# Tougaard background of a homogeneous emitter: Hf 4f from a thick HfO₂ film

An Hf 4f photoelectron that loses energy on its way out of an HfO₂ film is recorded below its line. The measured spectrum $J(E)$ is therefore the primary spectrum $F(E)$ plus a background of scattered electrons. For emitters uniform in depth and straight electron paths,

$$F(E)=J(E)-\lambda\int_E^{\infty}K(E'-E)\,J(E')\,dE'. \tag{1}$$

This single convolution of the measured spectrum removes losses of every order. It is derived below twice: by summing over electron histories, and by a local balance of electron flux.

## Definitions and premises

$E$ is kinetic energy, $T>0$ is an energy loss, and $z$ is depth below the surface. The analyser accepts electrons travelling at an angle $\theta$ to the outward normal, and $\mu=\cos\theta>0$.

The probability of a loss between $T$ and $T+dT$ in a path element $ds$ is $K(T)\,dT\,ds$. The inelastic mean free path $\lambda$ and the normalised distribution $p$ of a single loss are

$$\frac1\lambda=\int_0^\infty K(T)\,dT,\qquad p(T)=\lambda K(T).$$

The source $f(E)$ counts electrons created per unit volume, time, energy and solid angle in the analyser direction. Any structure produced in the photoemission event itself belongs to $f$. The spectrum $J(E)$ counts electrons leaving per unit surface area, time, energy and solid angle, after correction for analyser transmission. The primary spectrum is defined as

$$F(E)=\lambda\mu f(E).$$

The premises are:

1. **Uniform emitter.** The solid fills $z>0$, and $f$ is the same at every depth. Both the Hf concentration and the X-ray intensity are taken as uniform.
2. **Straight paths.** There is no elastic deflection. Electrons cross the surface without refraction, reflection or additional loss.
3. **One loss law.** $K$ is independent of depth, of kinetic energy and of earlier losses.
4. **A finite window.** The spectrum is considered for $E_{\min}\le E\le E_{\max}$. There are no electrons above $E_{\max}$, and none gains energy. Both $f$ and $p$ are bounded, with $p\le p_{\max}$.

For any spectrum $g$, define the linear operator that applies one loss:

$$(Lg)(E)=\int_0^\infty p(T)\,g(E+T)\,dT=\lambda\int_E^\infty K(E'-E)\,g(E')\,dE'.$$

In this notation, equation (1) reads $F=J-LJ$.

## Route 1: summing over electron histories

### Losses along one path

An electron created at depth $z$ travels a distance $s=z/\mu$ to the surface. Its probability of crossing a stretch $\ell$ without loss is $e^{-\ell/\lambda}$.

Consider a history with $n$ losses $T_1,\dots,T_n$ at positions $0<s_1<\dots<s_n<s$. The loss-free stretches add up to $s$, so their survival factors multiply to $e^{-s/\lambda}$. The probability density of the history is

$$e^{-s/\lambda}\,K(T_1)\cdots K(T_n).$$

This does not depend on the positions. Integrating over them gives the volume of the ordered region, $s^n/n!$. With $K=p/\lambda$, the probability of $n$ losses is the Poisson distribution

$$P_n(s)=\frac{(s/\lambda)^n}{n!}\,e^{-s/\lambda},$$

and each loss is drawn independently from $p$. Electrons that have suffered $n$ losses thus carry the spectrum $L^nf$. A slab of thickness $dz$ contributes

$$dJ=\sum_{n=0}^\infty P_n(z/\mu)\,L^nf\;dz. \tag{2}$$

### Adding all depths

All terms are non-negative, so the sum and the depth integral can be interchanged. By premise 1, $L^nf$ comes out of the integral. Substituting $y=z/(\lambda\mu)$ gives

$$\int_0^\infty P_n(z/\mu)\,dz=\frac{\lambda\mu}{n!}\int_0^\infty y^ne^{-y}\,dy=\lambda\mu. \tag{3}$$

Every order of loss receives the same weight. Hence

$$J=F+LF+L^2F+\cdots. \tag{4}$$

The first term identifies $F$ as the spectrum of the electrons that escape without loss.

The series converges uniformly in the window. If $F\le F_{\max}$, each application of $L$ is bounded by $p_{\max}$ times an integral from $E$ to $E_{\max}$. Induction gives

$$0\le (L^nF)(E)\le F_{\max}\,\frac{\left[p_{\max}(E_{\max}-E)\right]^n}{n!},$$

and these bounds are the terms of an exponential series.

### Removing the background

Applying $L$ term by term to (4) raises every order by one:

$$LJ=LF+L^2F+L^3F+\cdots.$$

This is the whole background. Subtracting it from (4) leaves $J-LJ=F$, which is equation (1). The cancellation works because the weights in (3) are equal: one more loss applied to order $n$ reproduces order $n+1$ at its full strength.

## Route 2: local balance of flux

### The transport equation

Let $\phi(z,E)$ be the flux at depth $z$ in the analyser direction, per unit energy and solid angle, and per unit area perpendicular to that direction. A unit area of surface projects to an area $\mu$, so

$$J(E)=\mu\,\phi(0,E).$$

A step $ds$ towards the surface changes the depth by $-\mu\,ds$. During this step the flux at energy $E$ gains from the source, loses by scattering to lower energies, and gains by scattering from higher energies. In the steady state,

$$-\mu\frac{\partial\phi}{\partial z}=f(E)-\frac{\phi(z,E)}{\lambda}+\int_E^\infty K(E'-E)\,\phi(z,E')\,dE'. \tag{5}$$

As the boundary condition, take $\phi$ to be bounded over all depths and all energies in the window.

### The bounded solution is unique

The difference $u$ of two bounded solutions obeys

$$-\lambda\mu\,\frac{\partial u}{\partial z}=-u+Lu.$$

Multiply by $e^{-z/(\lambda\mu)}$ and integrate from $z$ to infinity. The boundary term at infinity vanishes because $u$ is bounded, which leaves

$$u(z,E)=\int_0^\infty\frac{ds}{\lambda}\,e^{-s/\lambda}\,(Lu)(z+\mu s,E). \tag{6}$$

Set $\gamma=2p_{\max}$, and let $M$ be the least upper bound of $|u|\,e^{\gamma(E-E_{\max})}$ over depth and over the window. Then

$$|Lu|\le M e^{-\gamma(E-E_{\max})}\int_0^\infty p_{\max}e^{-\gamma T}\,dT=\frac M2\,e^{-\gamma(E-E_{\max})}.$$

The weight $e^{-s/\lambda}/\lambda$ in (6) integrates to one, so $|u|$ obeys the same bound. This gives $M\le M/2$. Hence $M=0$, and the two solutions coincide.

### The flux does not depend on depth

No coefficient in (5) depends on $z$. If $\phi(z,E)$ is a bounded solution, so is $\phi(z+h,E)$ for any $h>0$. By uniqueness they are equal, and therefore $\partial\phi/\partial z=0$. Every plane, the surface included, has an identical half-space behind it and receives the same outgoing flux.

Equation (5) reduces to a balance between removal and supply at each energy:

$$\frac{\phi(E)}{\lambda}=f(E)+\int_E^\infty K(E'-E)\,\phi(E')\,dE'.$$

Multiplying by $\lambda\mu$, and using $J=\mu\phi$ and $F=\lambda\mu f$, gives $J=F+LJ$. This is again equation (1).

No losses were counted on this route. Every background electron at $E$ arrived there by one last loss from some higher energy $E'$. The flux available at $E'$ is the measured one, and it already contains all earlier losses.

## What each route assumes

Both routes rest on the four premises, but use them at different steps.

| Premise | Route 1: histories | Route 2: balance |
|---|---|---|
| Uniform half-space | Gives the equal weights in (3) | Makes (5) invariant under a shift in depth |
| Straight paths | Fix the path length at $z/\mu$ | Keep other directions out of (5) |
| Losses independent of earlier losses | Probabilities multiply along a history | Rates depend on the local flux |
| $K$ independent of energy | Gives the Poisson distribution | Makes the gain term a convolution |
| Finite window, bounded $f$ and $p$ | Make the series converge | Give uniqueness |

Route 2 also takes the existence of a bounded steady state as a premise, whereas route 1 constructs the spectrum explicitly. Each route allows a different premise to be relaxed.

### Route 1 allows a finite thickness

Equation (2) holds slab by slab. For a film of thickness $d$ on a substrate that emits nothing in the window, the integral in (3) stops at $y=\tau=d/(\lambda\mu)$. The spectrum becomes

$$J_d=\sum_{n=0}^\infty c_nL^nF,\qquad c_n=1-e^{-\tau}\sum_{k=0}^n\frac{\tau^k}{k!}.$$

Since $c_0=1-e^{-\tau}$ and $c_n-c_{n-1}=-e^{-\tau}\tau^n/n!$, the subtraction now yields

$$J_d-LJ_d=F-e^{-\tau}\sum_{n=0}^\infty\frac{\tau^n}{n!}\,L^nF. \tag{7}$$

The last term is the primary spectrum after passage through the whole film. A film counts as thick when this term is below the required accuracy throughout the window.

### Route 2 allows an energy-dependent loss law

Let $K(E',T)$ be the loss law at energy $E'$, with mean free path $\lambda(E')$. Equation (6) holds at each energy with its own $\lambda(E)$. The uniqueness proof carries over if $\lambda(E)$ is bounded and $\lambda(E)K(E',T)\le p_{\max}$ in the window. The balance then gives

$$\lambda(E)\,\mu f(E)=J(E)-\lambda(E)\int_E^\infty K(E',E'-E)\,J(E')\,dE'.$$

The mean free path belongs to the energy after the loss, and the kernel to the energy before it.

## A model Hf 4f spectrum

All line and loss parameters here are assumed, so the results belong to the model and are not data on HfO₂.

Take the $4f_{7/2}$ and $4f_{5/2}$ lines in the limit of zero width, with total area $A$. Their assumed shares are $4/7$ and $3/7$, in proportion to $2j+1$. The $4f_{5/2}$ line lies lower in kinetic energy by an assumed splitting $\Delta_{\rm so}$ of 1.7 eV.

For the loss distribution, assume a threshold $T_g$ of 6 eV and a width $w$ of 8 eV, with

$$p(T)=\frac{T-T_g}{w^2}\,e^{-(T-T_g)/w}\quad(T>T_g)$$

and $p=0$ otherwise. Because $\Delta_{\rm so}<T_g$, the background starts below both lines.

Repeated convolution, using $\int_0^x(x-y)\,y^{2n-1}dy=x^{2n+1}/[2n(2n+1)]$, gives the distribution of the total loss after $n$ events:

$$p_n(T)=\frac{(T-nT_g)^{2n-1}}{(2n-1)!\,w^{2n}}\,e^{-(T-nT_g)/w}\quad(T>nT_g),$$

and zero otherwise. At a distance $\Delta>\Delta_{\rm so}$ below the $4f_{7/2}$ line, equation (4) becomes a sum with finitely many non-zero terms:

$$\frac JA=\sum_{n\ge1}\left[\frac47\,p_n(\Delta)+\frac37\,p_n(\Delta-\Delta_{\rm so})\right].$$

The table compares this sum with the background $LJ$, obtained by one numerical convolution of the full spectrum, lines included.

| $\Delta$ (eV) | Single loss, $LF/A$ (eV⁻¹) | All orders, $J/A$ (eV⁻¹) | Background, $LJ/A$ (eV⁻¹) | Share of multiple losses (%) |
|---|---|---|---|---|
| 15 | 0.0457 | 0.0462 | 0.0462 | 1.00 |
| 30 | 0.0199 | 0.0454 | 0.0454 | 56.3 |
| 45 | 0.00502 | 0.0455 | 0.0455 | 89.0 |
| 60 | 0.00107 | 0.0455 | 0.0455 | 97.6 |

The background equals the spectrum in every row, so equation (1) returns $F=0$ in the tail. This includes the last row, where multiple losses make up more than nine tenths of the signal.

The tail $J/A$ levels off at 0.0455 eV⁻¹, although each order of loss rises and dies away. The plot shows the first three orders and the sum over all orders, without the lines themselves, for $T_g$ = 6 eV, $w$ = 8 eV and $\Delta_{\rm so}$ = 1.7 eV. Each order is broader and peaks farther from the lines than the one before, and the points, the background $LJ/A$ from the table, lie on the sum.

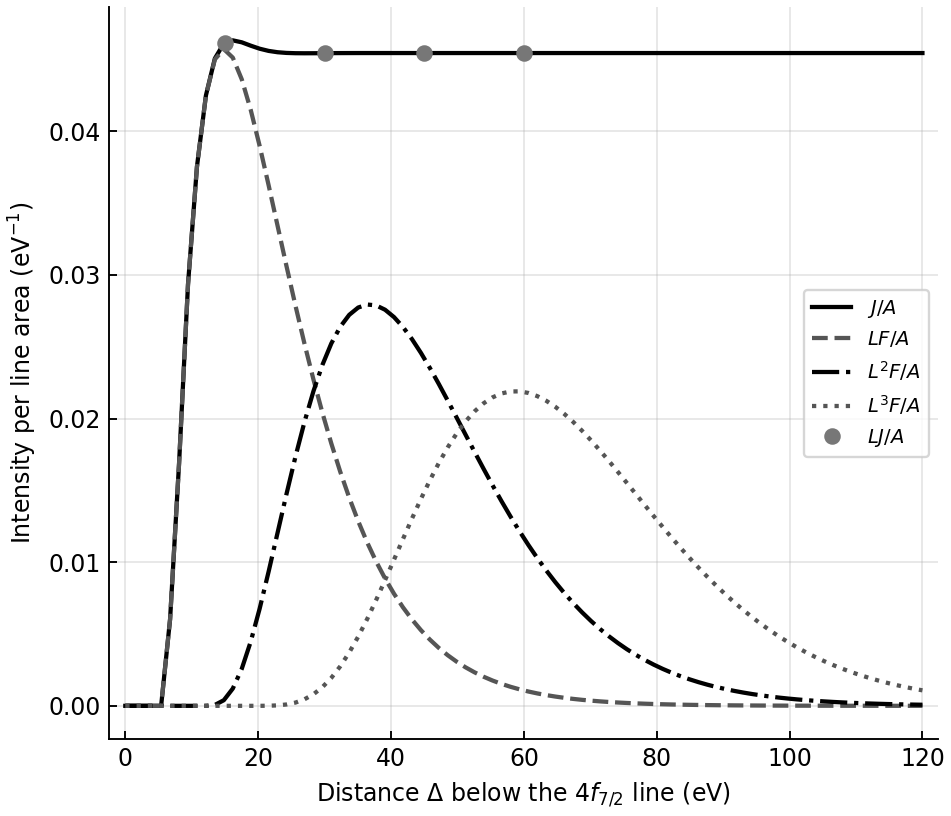

To apply the thickness criterion (7), assume $\lambda$ = 2 nm and normal emission. For a film of 10 nm, the line area falls short of the half-space value by the fraction $e^{-\tau}$, or 0.674 %. At $\Delta$ = 60 eV, the subtraction overshoots by 13.2 % of the half-space spectrum at that energy. For a film of 30 nm, the overshoot falls to 0.0278 %. At both thicknesses, the relative error at that point of the tail is larger than that in the line area.